Student: A solid melts at the temperature where its chemical potential equals that of the liquid. Chemical potentials are intensive, so how can the melting point depend on the size of the sample?

Lecturer: The chemical potential is independent of size when the Gibbs energy is proportional to the number of atoms. A particle has a surface, and its area is not proportional to that number. We will work out the consequence from four premises.

First, the particle consists of N atoms of one kind, each of mass m. It touches no support and is held at temperature T and at a fixed ambient pressure p. N is large enough to be treated as a continuous variable.

Second, the particle is a sphere, either wholly solid (index s) or wholly liquid (index l). Each phase i has a mass density ρᵢ independent of temperature and pressure, and hence a constant volume per atom vᵢ = m/ρᵢ.

Third, its Gibbs energy is a bulk term plus a surface term:

Gᵢ = N gᵢ(T) + γᵢAᵢ.   (1)

Here gᵢ is the Gibbs energy per atom of the bulk phase at T and p, and Aᵢ is the surface area. The surface free energy per unit area, γᵢ > 0, is taken to be independent of size, temperature and crystal orientation.

Fourth, the bulk phases coexist at T₀, with a latent heat ℓ > 0 per atom, or L = ℓ/m per unit mass, and they have equal heat capacities.

Student: I object to Aᵢ. A surface made of atoms is fuzzy. Where do you measure its radius?

Lecturer: We fix it by convention. The radius rᵢ is that of the sphere which holds all N atoms at the bulk density, and γᵢ refers to this dividing surface. From (4π/3)rᵢ³ = Nvᵢ we get

rᵢ = (3Nvᵢ/4π)^(1/3),   Aᵢ = 4πrᵢ² = (36π)^(1/3) (Nvᵢ)^(2/3).   (2)

Dividing the area by the volume also gives Aᵢ/N = 3vᵢ/rᵢ. With (2), the Gibbs energy shows its whole dependence on N:

Gᵢ = N gᵢ + aᵢN^(2/3),   aᵢ = (36π)^(1/3) γᵢ vᵢ^(2/3).   (3)

The chemical potential is the derivative of Gᵢ with respect to N at fixed T and p. Differentiating N^(2/3) multiplies the surface term by 2/(3N), so

μᵢ = gᵢ + (2/3)γᵢAᵢ/N = gᵢ + 2γᵢvᵢ/rᵢ.   (4)

The last term is the work of enlarging the surface to accommodate one more atom.

Student: You have forgotten that a curved surface compresses the interior. A drop is under the Laplace pressure.

Lecturer: It is already in (4). The Laplace excess pressure in the drop is 2γₗ/rₗ. Since ∂g/∂p = v and v is constant, this excess raises the bulk chemical potential by vₗ times 2γₗ/rₗ, which is the last term of (4). Adding a pressure correction would count the same effect twice.

Next we need the bulk difference gₗ − gₛ. Write g = h − Ts, with enthalpy h and entropy s per atom. At fixed pressure dh/dT = c and ds/dT = c/T, where c is the heat capacity per atom. By the fourth premise the differences hₗ − hₛ and sₗ − sₛ therefore do not change with temperature. The first is ℓ. The second is ℓ/T₀, because gₗ = gₛ at T₀. Hence

gₗ − gₛ = ℓ(1 − T/T₀).   (5)

Student: Now you will equate chemical potentials. But your particle is either solid or liquid. What is in equilibrium with what?

Lecturer: Take two particles, one solid and one liquid, at the same T and p, and let them exchange atoms through their vapour. Moving dN atoms from the liquid to the solid changes the total Gibbs energy by (μₛ − μₗ)dN. It is stationary when

μₛ = μₗ.   (6)

The chemical potential of an ideal vapour at given T increases with its partial pressure. Condition (6) thus says that both particles have the same vapour pressure, so that solid, liquid and vapour are in balance together.

Student: That is one equation for a temperature and two sizes. I could get many different temperatures by choosing the drop.

Lecturer: You could, so the definition needs one more clause. We compare the solid with the drop it would become by melting without loss of atoms. The Pawlow melting temperature Tₘ is defined as the temperature at which (6) holds for spheres of equal mass, that is, of equal N.

Let r stand for the radius of the solid. Equal masses mean ρₛr³ = ρₗrₗ³, so rₗ = r(ρₛ/ρₗ)^(1/3). Also vₗ = vₛ(ρₛ/ρₗ). The ratio needed in (4) is then

vₗ/rₗ = (vₛ/r)(ρₛ/ρₗ)^(2/3).   (7)

Subtract (4) for the solid from (4) for the liquid, and insert (5) and (7):

μₗ − μₛ = ℓ(1 − T/T₀) − 2vₛΔγ/r,   (8)

where I have abbreviated

Δγ = γₛ − γₗ(ρₛ/ρₗ)^(2/3).

Set (8) to zero, divide by ℓ, and use vₛ/ℓ = (m/ρₛ)/(mL) = 1/(ρₛL). The result is Pawlow's relation:

Tₘ/T₀ = 1 − 2[γₛ − γₗ(ρₛ/ρₗ)^(2/3)]/(ρₛLr).   (9)

With the length λ = 2Δγ/(ρₛL) it reads Tₘ/T₀ = 1 − λ/r. It holds under our four premises, for radii at which it gives a positive temperature.

Student: And it is a depression because γₛ exceeds γₗ?

Lecturer: That is not sufficient. By (2) the drop has the area A(ρₛ/ρₗ)^(2/3), where A = 4πr² is the area of the solid. Melting therefore lowers the surface free energy by ΔγA, and the condition for a depression is Δγ > 0. A liquid less dense than the solid has the larger surface, and its lower γ has to make up for that. From here on I take Δγ > 0.

To express the depression through the number of atoms, put r from (2) into (9):

(T₀ − Tₘ)/T₀ = C N^(−1/3),   C = (2Δγ/ℓ)(4π/3)^(1/3) vₛ^(2/3).   (10)

The exponent comes from a surface term growing as N^(2/3) set against a latent heat growing as N. Halving the depression takes eight times as many atoms.

Student: I distrust the equal heat capacities. If I drop that premise, do I lose the exponent?

Lecturer: Let cₗ − cₛ be a constant Δc. Integrating from T₀ gives hₗ − hₛ = ℓ + Δc(T − T₀) and sₗ − sₛ = ℓ/T₀ + Δc ln(T/T₀). With t = 1 − T/T₀, equation (5) becomes

gₗ − gₛ = ℓt − ΔcT₀[t + (1 − t)ln(1 − t)] = ℓt − ΔcT₀t²/2 + …

The surface term in (8) is unchanged and equals ℓλ/r. Equating the two and solving order by order in λ/r gives

t = λ/r + (ΔcT₀/2ℓ)(λ/r)² + …

The new term is of order N^(−2/3). The leading term keeps both its exponent and its coefficient. Let us return to Δc = 0.

Student: Then here is a more serious objection. A single particle with fixed N exchanges atoms with nothing. It should prefer the state of lower Gibbs energy. Why not set Gₛ = Gₗ? Surely that is the same condition.

Lecturer: It would be the same if G were equal to Nμ. But (1) and (4) give

Gᵢ − Nμᵢ = γᵢAᵢ/3,

so we have to work out your condition separately. Using (5) and A/N = 3vₛ/r,

ΔG = Gₗ − Gₛ = Nℓ(1 − T/T₀) − ΔγA = Nℓ[1 − T/T₀ − 3Δγ/(ρₛLr)].   (11)

This vanishes at a temperature Tₑ given by

Tₑ/T₀ = 1 − 3Δγ/(ρₛLr) = 1 − 3λ/(2r),   (12)

which is positive for r > 3λ/2. Your depression is 3/2 times Pawlow's. You compare the surface free energy per atom, whereas (6) compares its derivative with respect to N, and the derivative carries the factor 2/3.

Student: Two melting points for one particle! Which of them is wrong?

Lecturer: They answer different questions. Equation (8) can be written μₗ − μₛ = ℓ(Tₘ − T)/T₀. For two spheres of equal mass that exchange atoms, the Gibbs energy therefore falls when atoms pass to the solid below Tₘ, and when they pass to the liquid above Tₘ.

The balance at Tₘ is unstable. Give the solid N + n atoms and the liquid N − n. By (3), the second derivative of their total Gibbs energy at n = 0 is

−(2/9)(aₛ + aₗ)N^(−4/3),

which is negative. Whichever sphere gains atoms lowers its chemical potential and is driven to gain more.

Your Tₑ belongs to a closed particle in the isothermal–isobaric ensemble. There each of the two states has the statistical weight exp(−Gᵢ/kT), where k is Boltzmann's constant. By the second premise there are no other states, so the probability of the liquid is

Pₗ = 1/[1 + exp(ΔG/kT)].   (13)

At Tₑ it is 1/2. At Tₘ the bulk term in (11) equals (2/3)ΔγA, so ΔG = −ΔγA/3, and the closed particle is more probably liquid than solid.

Student: But (13) is a smooth function of T. If the transition is smeared out, the difference between your two temperatures may be lost in the smearing.

Lecturer: Then let us calculate the width. From (11) and (12),

ΔG/kT = (Nℓ/kT₀)(Tₑ/T − 1).

Its temperature derivative at Tₑ is −Nℓ/(kT₀Tₑ). The derivative of Pₗ with respect to ΔG/kT at that point is −1/4. Define the width w as the reciprocal of the slope dPₗ/dT at Tₑ. The chain rule gives

w = 4kT₀Tₑ/(Nℓ).   (14)

For large N the width falls as 1/N, while the gap Tₘ − Tₑ = T₀λ/(2r) falls as N^(−1/3). The ratio of width to gap thus tends to zero as N^(−2/3). In the thermodynamic limit the width, the gap and both depressions vanish, and the two descriptions agree on one sharp transition at T₀.

Student: Show me the sizes involved, say for gold particles of 2 to 10 nm radius.

Lecturer: I will use a model contact metal with the atomic mass of gold, m = 196.97 amu. Its other parameters are assumed round values, so the results belong to the model and are not data for gold. Assume T₀ = 1300 K, L = 60000 J/kg, ρₛ = 18000 kg/m³, ρₗ = 17000 kg/m³, γₛ = 1.4 J/m² and γₗ = 1.1 J/m².

The density factor is (ρₛ/ρₗ)^(2/3) = 1.039, which gives Δγ = 0.257 J/m² and λ = 0.476 nm. The latent heat per atom is ℓ = 0.122 eV, and the coefficient in (10) is C = 2.92. Equations (2), (9), (12) and (14) then give:

r = 2 nm:  N = 1840,  Tₘ = 990 K,  Tₑ = 835 K,  w = 1.7 K
r = 3 nm:  N = 6220,  Tₘ = 1094 K,  Tₑ = 990 K,  w = 0.58 K
r = 5 nm:  N = 2.88 × 10⁴,  Tₘ = 1176 K,  Tₑ = 1114 K,  w = 0.14 K
r = 10 nm:  N = 2.31 × 10⁵,  Tₘ = 1238 K,  Tₑ = 1207 K,  w = 0.019 K

In every line the width is less than a fiftieth of the gap between Tₘ and Tₑ.

The melting temperature of the model is plotted against the radius from 2 to 10 nm for both definitions, Tₘ from (9) and Tₑ from (12), with T₀ = 1300 K and λ = 0.476 nm held fixed. Both curves rise toward T₀ as the particle grows, and at every radius Tₑ lies 3/2 times as far below T₀ as Tₘ does. Between the curves a closed particle is more probably liquid, although atoms would still pass from a drop to a solid sphere of equal mass.

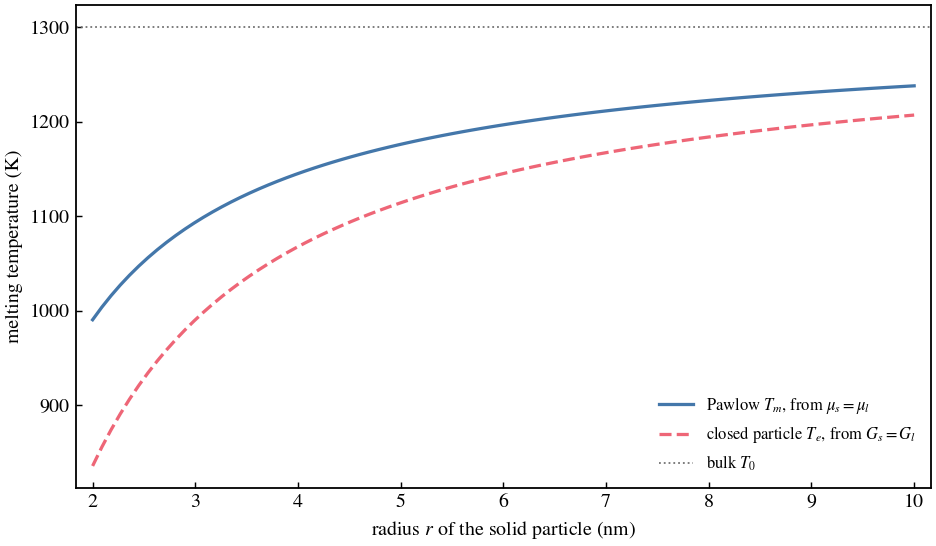

Student: The density factor is so close to 1. Could we not have left it out?

Lecturer: It multiplies one of two terms that largely cancel. Replacing it by 1 would turn Δγ into 0.300 J/m² and raise every depression by 17 percent. With the factor kept, the Pawlow melting point of the model lies 61.9 K below the bulk value at a radius of 10 nm, and 310 K below it at 2 nm. The smaller particle has 5³ times fewer atoms and five times the depression, as (10) requires.